\section*{Impact-ionisation substrate current in the local-field model}

Electrons that cross the high-field region near the drain of a silicon n-channel MOSFET can create electron--hole pairs. The electrons join the drain current $I_d$, and the holes form the substrate current $I_{\mathrm{sub}}$. This guide derives
\begin{equation}
\frac{I_{\mathrm{sub}}}{I_d}\simeq\frac{A}{B}\,(V_d-V_{\mathrm{dsat}})\,
\exp\!\left(-\frac{\ell B}{V_d-V_{\mathrm{dsat}}}\right)
\label{goal}
\end{equation}
from a charge balance, a current balance and an integral. At each \textbf{Predict} prompt, cover the lines below it and write down your answer before reading on.

\subsection*{Conventions and premises}

The coordinate $y$ runs along the channel towards the drain. It is zero at the saturation point, where the high-field region begins, and $y_d$ at the drain edge, where this region ends. The channel potential $V(y)$ is measured from the source, and $V_d$ is the drain voltage. The symbol $E=dV/dy>0$ denotes the magnitude of the lateral field; the field vector itself points towards the source. All currents are positive magnitudes in steady state.

\begin{enumerate}
\item The current in the high-field region spreads over a depth $x_j$. The lateral field is uniform over this depth, and no electric flux leaves through the bottom face.
\item Acceptors and electrons together carry a negative charge of magnitude $Q$ per unit gate area. $Q$ is independent of $y$ in the high-field region.
\item At $y=0$ the potential is $V_{\mathrm{dsat}}$, the field is $E_{\mathrm{sat}}$, and $dE/dy=0$. At $y=y_d$ the potential is $V_d$.
\item An electron creates $\alpha$ pairs per unit path length, with $\alpha(E)=A\exp(-B/E)$ evaluated at the local field. The constants $A$ and $B$ are positive.
\item Every hole created goes to the substrate contact without ionising or recombining. The substrate current has no other source, and the drain current is the electron current at $y_d$.
\end{enumerate}

The conditions for the final simplifications are stated where they enter.

\subsection*{Step 1: find the equation for the field}

Take a box of length $dy$, depth $x_j$ and width $W$ under the gate. Let $\epsilon_s$ and $\epsilon_{\mathrm{ox}}$ be the permittivities of the semiconductor and the gate insulator, and $t_{\mathrm{ox}}$ the insulator thickness. Let $V_G'$ be the gate voltage minus the offsets that do not depend on $y$, so that $V_G'-V$ is the voltage across the insulator.

\textbf{Predict.} Which two electric fluxes must balance the charge $-Q\,W\,dy$ in the box?

\textbf{Check.} One passes through the two end faces, the other through the top face. Because the lateral field vector is $-E$ along $y$, the net outward flux through the end faces is $-\epsilon_s x_j W\,(dE/dy)\,dy$. The flux from the gate enters the box, so its outward value is $-(\epsilon_{\mathrm{ox}}/t_{\mathrm{ox}})(V_G'-V)\,W\,dy$. Gauss's law, after division by $-W\,dy$, gives
\begin{equation}
\epsilon_s x_j\frac{dE}{dy}+\frac{\epsilon_{\mathrm{ox}}}{t_{\mathrm{ox}}}(V_G'-V)=Q .
\label{gauss}
\end{equation}

The quantities $V_G'$ and $Q$ are still unknown. Before reading on, look for a place in the channel where equation (\ref{gauss}) fixes their combination.

That place is $y=0$. There $dE/dy=0$ and $V=V_{\mathrm{dsat}}$, hence
\begin{equation}
\frac{\epsilon_{\mathrm{ox}}}{t_{\mathrm{ox}}}(V_G'-V_{\mathrm{dsat}})=Q .
\label{start}
\end{equation}
Subtracting (\ref{start}) from (\ref{gauss}) removes both unknowns:
\begin{equation}
\frac{dE}{dy}=\frac{d^2V}{dy^2}=\frac{V-V_{\mathrm{dsat}}}{\ell^2},
\qquad
\ell=\sqrt{\frac{\epsilon_s}{\epsilon_{\mathrm{ox}}}\,x_j t_{\mathrm{ox}}}.
\label{field}
\end{equation}
The length $\ell$ depends on the materials and the geometry, and it contains no voltage.

\subsection*{Step 2: turn distance into field}

\textbf{Predict.} The excess potential $V-V_{\mathrm{dsat}}$ vanishes at $y=0$ and has slope $E_{\mathrm{sat}}$ there. Which combination of $\exp(y/\ell)$ and $\exp(-y/\ell)$ satisfies both conditions?

\textbf{Check.} It is the hyperbolic sine:
\begin{equation}
V-V_{\mathrm{dsat}}=\ell E_{\mathrm{sat}}\sinh\frac{y}{\ell},
\qquad
E=E_{\mathrm{sat}}\cosh\frac{y}{\ell}.
\label{profile}
\end{equation}
Two derivatives of the sine return the same function divided by $\ell^2$, as (\ref{field}) requires. One derivative gives the field, which equals $E_{\mathrm{sat}}$ at $y=0$.

It helps to write the excess potential as a field:
\begin{equation}
F=\frac{V-V_{\mathrm{dsat}}}{\ell}=E_{\mathrm{sat}}\sinh\frac{y}{\ell}.
\label{F}
\end{equation}
The identity $\cosh^2-\sinh^2=1$ then yields
\begin{equation}
E=\sqrt{F^2+E_{\mathrm{sat}}^2}.
\label{EF}
\end{equation}
At the drain edge, $F$ and $E$ take the values
\begin{equation}
F_m=\frac{V_d-V_{\mathrm{dsat}}}{\ell},
\qquad
E_m=\sqrt{F_m^2+E_{\mathrm{sat}}^2}.
\label{max}
\end{equation}
Since $\cosh(y/\ell)$ increases with $y$, $E_m$ is the largest field in the region.

\textbf{Predict.} We shall integrate $\alpha$ over $y$, but $\alpha$ is a function of field. What replaces $dy$?

\textbf{Check.} Differentiating (\ref{F}) gives $dF/dy=(E_{\mathrm{sat}}/\ell)\cosh(y/\ell)=E/\ell$, so
\begin{equation}
dy=\ell\,\frac{dF}{E}.
\label{dy}
\end{equation}
Where $F$ is much larger than $E_{\mathrm{sat}}$, equation (\ref{EF}) makes $E$ and $F$ equal to leading order. Relation (\ref{dy}) then becomes $dy=\ell\,dE/E$: each equal fractional rise of the field takes an equal distance.

\subsection*{Step 3: count the pairs}

Let $I(y)$ be the electron current. In a slice $dy$ the electrons create pairs at a rate that corresponds to a current $\alpha I\,dy$. The new electrons travel on with the others, so
\begin{equation}
\frac{dI}{dy}=\alpha I .
\label{growth}
\end{equation}
Dividing by $I$ and integrating from $0$ to $y_d$ gives the multiplication factor
\begin{equation}
M=\frac{I(y_d)}{I(0)}=e^{N},
\qquad
N=\int_0^{y_d}\alpha\,dy .
\label{M}
\end{equation}

\textbf{Predict.} Is $I_{\mathrm{sub}}/I_d$ equal to $M-1$, or to something else?

\textbf{Check.} One hole is created with each new electron, so
\begin{equation}
I_{\mathrm{sub}}=\int_0^{y_d}\alpha I\,dy=I(y_d)-I(0).
\label{holes}
\end{equation}
Division by the current $I(0)$ that enters the region gives $M-1$. The drain current, however, is $I(y_d)$, and division by it gives
\begin{equation}
\frac{I_{\mathrm{sub}}}{I_d}=1-\frac{1}{M}=1-e^{-N}.
\label{ratio}
\end{equation}
The two ratios agree to first order in $N$, because $e^N-1=N+N^2/2+\dots$ and $1-e^{-N}=N-N^2/2+\dots$.

The error made by writing $N$ for the ratio in (\ref{ratio}) can be bounded. For $t>0$ we have $1-t<e^{-t}<1$. Integrating this from $0$ to $N$ gives
\begin{equation}
N-\frac{N^2}{2}<\frac{I_{\mathrm{sub}}}{I_d}<N .
\label{bound1}
\end{equation}
Relative to $N$, the error is therefore smaller than $N/2$. The first simplifying condition is $N\ll1$, under which
\begin{equation}
\frac{I_{\mathrm{sub}}}{I_d}\simeq M-1\simeq N .
\label{small}
\end{equation}

\subsection*{Step 4: simplify the ionisation integral}

Equation (\ref{dy}) and the ionisation law turn $N$ into
\begin{equation}
N=A\ell\int_0^{F_m}\frac{e^{-B/E}}{E}\,dF,
\qquad E=\sqrt{F^2+E_{\mathrm{sat}}^2}.
\label{full}
\end{equation}
The limits are $0$ and $F_m$ because $V$ runs from $V_{\mathrm{dsat}}$ to $V_d$.

The simplification is to replace $E$ by $F$ in the integrand, which defines
\begin{equation}
N_0=A\ell\int_0^{F_m}\frac{e^{-B/F}}{F}\,dF .
\label{N0def}
\end{equation}

\textbf{Predict.} Does this replacement raise or lower the result? The field in the exponent becomes smaller, but so does the denominator.

\textbf{Check.} Differentiate the integrand as a function of field:
\begin{equation}
\frac{d}{dE}\left(\frac{e^{-B/E}}{E}\right)=\frac{B-E}{E^3}\,e^{-B/E}.
\label{gprime}
\end{equation}
This is positive for $E<B$. If $E_m<B$, the smaller field gives the smaller integrand throughout the region, and $N_0<N$.

Next we need a condition for the replacement. The exponent changes by
\begin{equation}
\frac{B}{F}-\frac{B}{E}=\frac{B(E-F)}{EF}
=\frac{B E_{\mathrm{sat}}^2}{EF(E+F)}<\frac{B E_{\mathrm{sat}}^2}{2F^3},
\label{shift}
\end{equation}
where the second equality uses $E^2-F^2=E_{\mathrm{sat}}^2$ and the inequality uses $E>F$. At the drain edge, where the integrand is largest, the change is small if
\begin{equation}
\delta=\frac{B E_{\mathrm{sat}}^2}{2F_m^3}\ll1 .
\label{delta}
\end{equation}
This is the second simplifying condition. For $F_m<B$ it also implies $E_{\mathrm{sat}}\ll F_m$, because $(E_{\mathrm{sat}}/F_m)^2=2\delta F_m/B$.

The replacement is also justified as a limit. Let $E_{\mathrm{sat}}$ go to zero at fixed $F_m<B$. The integrand of (\ref{full}) tends to that of (\ref{N0def}) for every $F>0$. Once $E_m<B$, it stays below its value at $E_m$, which remains bounded. The dominated convergence theorem then gives $N\to N_0$.

\subsection*{Step 5: evaluate the integral}

\textbf{Predict.} Which substitution makes the exponent in (\ref{N0def}) linear?

\textbf{Check.} Put $u=B/F$. Then $dF/F=-du/u$. The lower limit $F=0$ becomes $u=\infty$, and the upper limit becomes
\begin{equation}
u_m=\frac{B}{F_m}=\frac{\ell B}{V_d-V_{\mathrm{dsat}}}.
\label{um}
\end{equation}
Exchanging the limits removes the minus sign:
\begin{equation}
N_0=A\ell\,G(u_m),
\qquad
G(u_m)=\int_{u_m}^{\infty}\frac{e^{-u}}{u}\,du .
\label{G}
\end{equation}
The function $G$ is the exponential integral. For large $u_m$ we extract its leading term by integrating $e^{-u}$ and differentiating $1/u$:
\begin{equation}
G(u_m)=\frac{e^{-u_m}}{u_m}-\int_{u_m}^{\infty}\frac{e^{-u}}{u^2}\,du .
\label{parts}
\end{equation}

\textbf{Predict.} Can you bound the last integral without evaluating it?

\textbf{Check.} It is positive. In its range $1/u^2\le 1/(u_m u)$, so it is smaller than $G(u_m)/u_m$. Using these two facts in (\ref{parts}) gives
\begin{equation}
\frac{e^{-u_m}}{u_m+1}<G(u_m)<\frac{e^{-u_m}}{u_m}.
\label{bound2}
\end{equation}
The ratio of the two bounds tends to one as $u_m\to\infty$. The third simplifying condition is therefore $u_m\gg1$, or $F_m\ll B$, and the leading term of $N_0$ is
\begin{equation}
N_1=\frac{A\ell}{u_m}\,e^{-u_m}=\frac{A}{B}\,\ell F_m\,e^{-B/F_m}.
\label{N1}
\end{equation}
Condition (\ref{delta}) and its consequence $E_{\mathrm{sat}}\ll F_m$ allow $F_m$ to be replaced by the peak field $E_m$, both in the factor in front and in the exponent. With (\ref{small}), the result in terms of the peak field is
\begin{equation}
\frac{I_{\mathrm{sub}}}{I_d}\simeq\frac{A}{B}\,\ell E_m\,e^{-B/E_m}.
\label{peak}
\end{equation}
In terms of voltage, $\ell F_m=V_d-V_{\mathrm{dsat}}$ turns (\ref{N1}) into the goal (\ref{goal}).

The dimensions agree. $A$ is an inverse length and $B$ a voltage per length, so $A/B$ is an inverse voltage. It multiplies a voltage, and the ratio of currents is a pure number.

\subsection*{Step 6: find the straight line}

\textbf{Predict.} Which quantity should be plotted against which, so that (\ref{goal}) becomes a straight line?

\textbf{Check.} Divide (\ref{goal}) by the voltage in front of the exponential and take the logarithm. With voltages in volts and $A/B$ in inverse volts,
\begin{equation}
\ln\frac{I_{\mathrm{sub}}}{I_d\,(V_d-V_{\mathrm{dsat}})}
\simeq\ln\frac{A}{B}-\frac{\ell B}{V_d-V_{\mathrm{dsat}}}.
\label{line}
\end{equation}
Against $1/(V_d-V_{\mathrm{dsat}})$, this is a line of slope $-\ell B$ and intercept $\ln(A/B)$. In (\ref{line}) the gate voltage acts through $V_{\mathrm{dsat}}$. Points for different gate and drain voltages therefore fall on one line, provided that $\ell$, $A$ and $B$ are the same for all of them and the three simplifying conditions hold.

How much does the third condition affect the slope? Keep $G$ in full and let $z=1/(V_d-V_{\mathrm{dsat}})$. Then $N_0 z=A\ell z\,G(u_m)$ with $u_m=\ell B z$. Since $dG/du_m=-e^{-u_m}/u_m$,
\begin{equation}
\frac{d}{dz}\ln(N_0 z)=\ell B\left[\frac{1}{u_m}-\frac{e^{-u_m}}{u_m G(u_m)}\right].
\label{slope}
\end{equation}
By (\ref{bound2}), the last fraction lies between $1$ and $1+1/u_m$. Hence
\begin{equation}
-\ell B<\frac{d}{dz}\ln(N_0 z)<-\ell B\left(1-\frac{1}{u_m}\right).
\label{slopebound}
\end{equation}
The slope obtained from $N_0$ is slightly less steep than $-\ell B$ when $u_m\gg1$, and it approaches $-\ell B$ as $u_m$ grows.

\subsection*{Numerical illustration}

Consider a silicon n-channel MOSFET with channel length 1 $\mu$m at a drain voltage of 5 V. The given ionisation constants are $A=$ 200 $\mu\mathrm{m}^{-1}$ and $B=$ 170 V/$\mu$m. The relative permittivity of silicon is 11.7, a compiled value for 300 K listed by the Ioffe Institute.

The remaining parameters are assumed and define a model transistor: an insulator of relative permittivity 4 and thickness 25 nm, a depth $x_j$ of 300 nm, a saturation voltage $V_{\mathrm{dsat}}$ of 1 V, and a field $E_{\mathrm{sat}}$ of 4.00 V/$\mu$m.

\textbf{Predict.} In which order would you compute the quantities? A route that follows the derivation is $\ell$, $F_m$, $u_m$ and then the current ratio.

\textbf{Lengths and fields.} Equation (\ref{field}) gives $\ell=$ 148 nm. The excess voltage is 4.0 V, so $F_m=$ 27.0 V/$\mu$m and $E_m=$ 27.3 V/$\mu$m. From (\ref{um}), $u_m=$ 6.29.

\textbf{Does the region fit?} Inverting (\ref{F}) at the drain edge gives $y_d=\ell\,\mathrm{arsinh}(F_m/E_{\mathrm{sat}})=$ 386 nm, which is shorter than the channel. The rest of the channel carries the voltage $V_{\mathrm{dsat}}$ at a mean field of 1.63 V/$\mu$m, which is below $E_{\mathrm{sat}}$.

\textbf{Current ratio.} Equation (\ref{goal}) gives
\[
\frac{I_{\mathrm{sub}}}{I_d}\simeq N_1,
\]
with $N_1$ equal to 0.869 percent.

\textbf{Predict.} The step from $N$ to $N_0$ lowered the result, and the step from $N_0$ to $N_1$ raised it. What does this suggest for the total error?

\textbf{Check.} The two errors partly cancel. The integral (\ref{G}) gives $N_0$ equal to 0.761 percent. The full integral (\ref{full}), with $E_{\mathrm{sat}}$ retained, gives $N$ equal to 0.835 percent, and (\ref{ratio}) then gives a current ratio of 0.831 percent. The closed form differs from this last value by less than a tenth of it. The parameter in (\ref{delta}) is $\delta=$ 0.069.

\textbf{Slope.} The line (\ref{line}) has slope $-\ell B$, with $\ell B=$ 25.2 V. Equation (\ref{slope}) gives a local slope of magnitude 24.7 V at this bias, inside the bounds (\ref{slopebound}). These currents and slopes are results for the model transistor with the assumed parameters.

$I_{\mathrm{sub}}/[I_d(V_d-V_{\mathrm{dsat}})]$ is plotted on a logarithmic scale against $1/(V_d-V_{\mathrm{dsat}})$, from the closed form (\ref{goal}) and from the full result (\ref{ratio}) with (\ref{full}), at fixed $\ell=$ 148 nm, $E_{\mathrm{sat}}=$ 4.00 V/$\mu$m and the given $A$ and $B$. The closed form is the straight line (\ref{line}), and the full result lies close to it at the bias of the example. Towards smaller excess voltage, where $\delta$ grows, the full result rises more and more above the line.

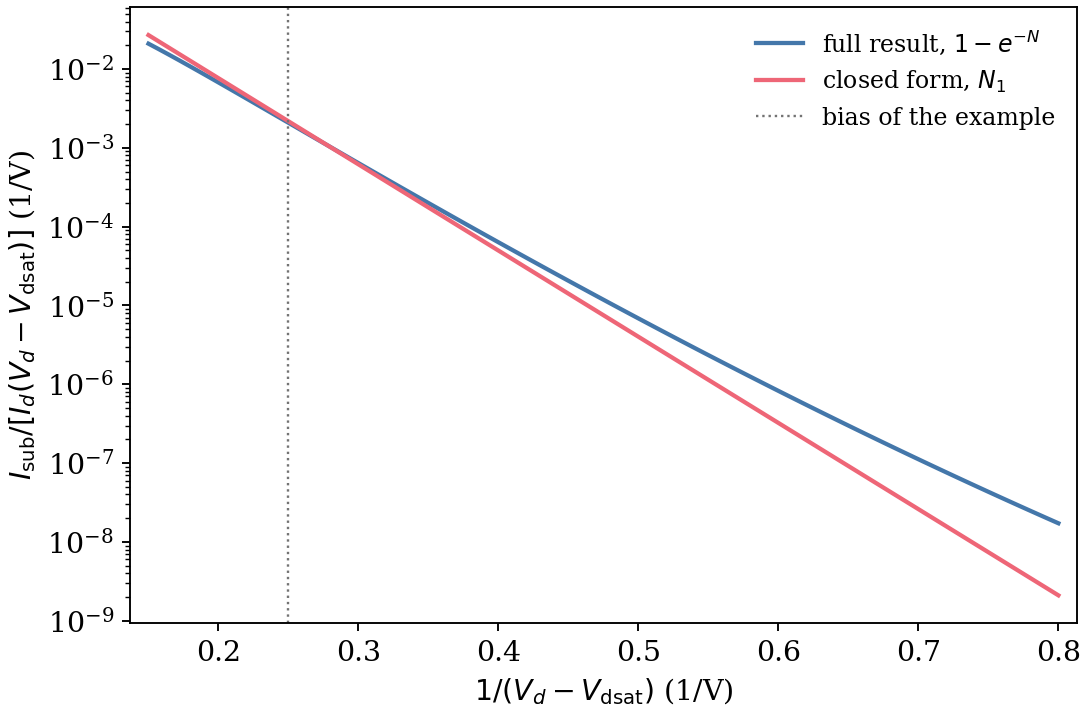

